# Diffusion-limited lifetime of a defect band near a surface

**Lecturer:** An ultra-low-energy boron implant has left a thin band of clusters at depth $d$ = 5 nm, and the wafer is annealed at 700 °C. The band stores $Q$ silicon self-interstitials per unit area. While it dissolves, it holds the free interstitials beside it at the concentration $SC_I^*$, where $C_I^*$ is the equilibrium concentration and $S>1$ is a constant supersaturation. The surface is a perfect sink, and no net flux goes into the bulk. The claim is

$$t=\frac{Q\,d}{D_I C_I^*\,(S-1)},$$

with $D_I$ the diffusivity of the free interstitial.

**Student:** These are boron clusters. Where is the boron in that formula?

**Lecturer:** It enters through $Q$ and $S$. $Q$ counts the self-interstitials that the clusters release until they are gone, not the boron atoms. $S$ is the supersaturation that the clusters maintain. Our premise is that interstitials cross the gap as free interstitials, without being trapped, recombining or travelling with boron.

**Student:** I also object to $S-1$. A perfect sink swallows everything, so the concentration at the surface should be zero, and the formula should contain $S$.

**Lecturer:** The surface absorbs every interstitial that arrives, but it also emits them. At equilibrium, $S=1$, the two rates must balance. A perfect sink therefore means that the surface exchanges interstitials fast enough to hold $C=C_I^*$ there. With zero concentration at the surface, a crystal in equilibrium would lose interstitials to it, which contradicts equilibrium. The difference matters at small $S$: for $S=2$, writing $S$ in place of $S-1$ would halve the lifetime.

## First derivation: the diffusion equation

**Student:** Fine. Derive it.

**Lecturer:** Let $x$ run from the surface, $x=0$, into the crystal. In the gap $0<x<d$ interstitials are conserved and $D_I$ is uniform, so

$$\frac{\partial C}{\partial t}=D_I\frac{\partial^2 C}{\partial x^2},\qquad C(0)=C_I^*,\qquad C(d)=SC_I^*.$$

In the steady state the left side vanishes. The profile is then a straight line, and the two boundary values fix it:

$$C(x)=C_I^*\left[1+(S-1)\frac{x}{d}\right].$$

Fick's first law gives the flux along $+x$ as $-D_I\,dC/dx$. This is negative, so the interstitials move towards the surface. The magnitude of the flux is

$$J=\frac{D_I C_I^*(S-1)}{d}.$$

Below the band we take a plateau at $SC_I^*$. Its gradient is zero, so nothing flows deeper. The band therefore loses interstitials to the surface side alone, and its remaining content is $Q-Jt$. This reaches zero at $t=Q/J$, which is the claim.

**Student:** You slipped in "steady state". When the anneal starts, the gap may be at $C_I^*$ everywhere. The band has to fill it first, and the early flux is not your $J$.

**Lecturer:** Then let us keep the time dependence and see what it costs. Define the excess $u=C-C_I^*$ and $u_0=C_I^*(S-1)$. The boundary values are $u(0)=0$ and $u(d)=u_0$, and the gap starts with $u=0$. Now follow the first moment

$$M(t)=\int_0^d x\,u\,dx.$$

Differentiate it, insert the diffusion equation and integrate by parts:

$$\frac{dM}{dt}=D_I\Big[x\,\frac{\partial u}{\partial x}-u\Big]_0^d=d\,J_b(t)-D_I u_0 .$$

Here $J_b=D_I\,\partial u/\partial x$ at $x=d$ is the instantaneous loss from the band towards the surface.

**Student:** And $J_b$ is unknown.

**Lecturer:** Its time integral is known. If the band empties at time $T$, then $\int_0^T J_b\,dt=Q$. Integrating the equation for $M$ from $0$ to $T$, with $M(0)=0$, gives

$$T=\frac{Qd}{D_I u_0}-\frac{M(T)}{D_I u_0}.$$

The first term is the claimed lifetime. By the maximum principle for the diffusion equation, $u$ stays between $0$ and $u_0$, so $M$ lies between $0$ and $u_0d^2/2$. Hence

$$\frac{Qd}{D_I u_0}-\frac{d^2}{2D_I}\le T\le\frac{Qd}{D_I u_0}.$$

**Student:** So filling the gap makes the band die sooner, not later?

**Lecturer:** Yes, because the filling is an extra loss from the band. If the profile has become linear by the time $T$, then $M=u_0d^2/3$ and the lifetime is shortened by $d^2/(3D_I)$. If the profile is linear from the start, there is no filling, and $t=Q/J$ holds without a correction.

The extra loss that fills the gap is plotted here as part of the band's total loss per unit area, in units of $u_0d$, against time in units of $d^2/D_I$, with $S$ held constant. The curve for a gap that starts at $C_I^*$ rises steeply at first, then runs parallel to the line for a profile that is linear from the start, higher by 1/3. A given stock $Q$ is a fixed height in this plot, and the band that has to fill its gap reaches that height earlier.

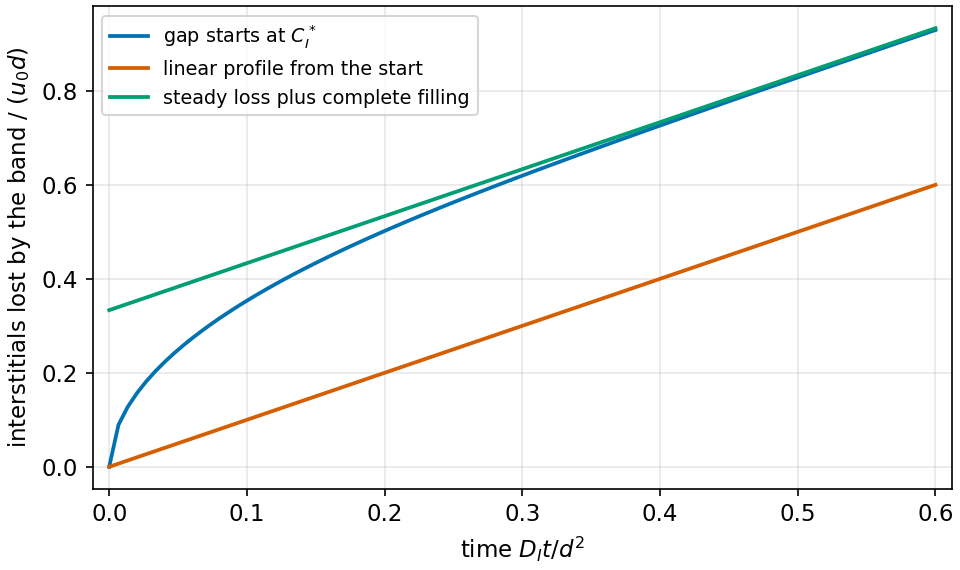

## Second derivation: counting random walks

**Student:** The moment argument still uses the diffusion equation. I want a derivation that doesn't.

**Lecturer:** Then follow single atoms. Divide the gap into planes a distance $a$ apart, with the surface as plane $0$ and the band as plane $n$, so that $d=na$. A free interstitial hops to each of its two neighbouring planes at the rate $\Gamma$. In a time $t$ it makes $2\Gamma t$ hops on average. The steps are independent and have zero mean, so its mean square displacement is $2\Gamma a^2t$. By the definition of the diffusivity this equals $2D_It$, and therefore

$$D_I=\Gamma a^2 .$$

An interstitial leaves the band and lands on plane $n-1$. What is the probability that it reaches the surface before it returns to the band?

**Student:** One half? It hops either way with equal probability.

**Lecturer:** That is right for $n=2$, where a single plane lies between the two. In general, let $p_j$ be the probability of reaching plane $0$ before plane $n$ when starting from plane $j$. The next hop goes up or down with equal probability, so

$$p_j=\tfrac12\,(p_{j-1}+p_{j+1}),\qquad p_0=1,\qquad p_n=0 .$$

Each $p_j$ is the mean of its neighbours, so successive differences are equal, and $p_j=1-j/n$. The atom that has just left the band has

$$p_{n-1}=\frac1n .$$

**Student:** So most of them come straight back if $n$ is large.

**Lecturer:** A fraction $1-1/n$ comes back. Now count atoms per unit area. The band plane carries $aSC_I^*$ free interstitials, which the clusters replenish. They leave towards the surface at the rate $\Gamma aSC_I^*$, and a fraction $1/n$ of these departures ends at the surface.

**Student:** That gives $S$ without the minus one. I knew it.

**Lecturer:** You have left out the atoms that the surface emits. The surface plane carries $aC_I^*$ free interstitials. They leave for plane $1$ at the rate $\Gamma aC_I^*$, and by symmetry a fraction $1/n$ of them reaches the band before returning to the surface. The band captures them. In a stationary exchange, the net loss rate of the band is

$$J=\frac{\Gamma a SC_I^*}{n}-\frac{\Gamma a C_I^*}{n}=\frac{\Gamma a\,C_I^*(S-1)}{n}.$$

Insert $\Gamma=D_I/a^2$ and $n=d/a$:

$$J=\frac{D_I}{a}\,\frac{a}{d}\,C_I^*(S-1)=\frac{D_I C_I^*(S-1)}{d}.$$

The plane spacing has cancelled. On the deep side, the plane next to the band has the same occupancy as the band plane, so as many atoms hop up as down, and the net exchange is zero. The stock $Q$ falls at the constant rate $J$, and

$$t=\frac{Q}{J}=\frac{Qd}{D_I C_I^*(S-1)} .$$

**Student:** One thing still bothers me. Diffusion over a distance $d$ takes a time proportional to $d^2$. Your lifetime is proportional to $d$.

**Lecturer:** The two times answer different questions. The scale $d^2/D_I$ belongs to the spreading of an atom over the gap. The lifetime asks how long a stock lasts when it is drained at a fixed rate. That rate contains the crossing probability $1/n=a/d$, so doubling the depth halves the rate and doubles the lifetime.

## Numbers for a model band

**Student:** Put in numbers, then.

**Lecturer:** The depth is given. The rest are assumed parameters of a model band:

| Quantity | Assumed value |
|---|---|
| $Q$ | 10¹⁴ cm⁻² |
| $D_I$ | 10⁻⁷ cm²/s |
| $C_I^*$ | 3 × 10⁷ cm⁻³ |
| $S$ | 10⁴ |

The flux to the surface is 6.00 × 10¹⁰ cm⁻² s⁻¹, and the lifetime is 1670 s, or 27.8 min.

**Student:** And the filling of the gap that I complained about?

**Lecturer:** It shortens the lifetime by at most $d^2/(2D_I)$ = 1.25 × 10⁻⁶ s. As a fraction of the lifetime that is at most 7.5 × 10⁻¹⁰. For this model band your objection is correct in principle and changes none of the printed digits of the lifetime.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** There are five:

- The band is thin and laterally uniform, so the problem has one dimension.
- The clusters hold $S$ constant until the last interstitial has left.
- The surface holds $C=C_I^*$.
- Free interstitials are neither created nor lost inside the gap, they carry all the transport, and $D_I$ and $C_I^*$ are uniform.
- No net flux enters the bulk.

If a constant flux $J_B$ did go deeper, the stock would fall at the rate $J+J_B$, and the lifetime would be $Q/(J+J_B)$, which is shorter.

**Student:** And what does each one need for itself?

**Lecturer:** The first route assumes a continuous concentration that obeys Fick's laws. Its short form also assumes a linear profile from the start. The moment argument replaces that last premise by a gap that starts at $C_I^*$, and it returns bounds on the lifetime instead of a single value.

The second route assumes independent atoms that hop between neighbouring planes, with equal rates in both directions and no memory of earlier hops. It also assumes a stationary exchange, in which the returns to the band have settled to a constant rate. It needs neither Fick's law nor the concentration profile in the gap; $D_I$ enters through the mean square displacement.

**Student:** So if I doubt the gradient, I can count atoms, and if I doubt the hops, I can solve the diffusion equation.

**Lecturer:** And if you doubt that $S$ is constant, neither route rescues the formula. You then have to integrate $dQ/dt=-D_I C_I^*(S-1)/d$ with $S$ changing as the band dissolves, provided that the gap profile stays stationary at each value of $S$.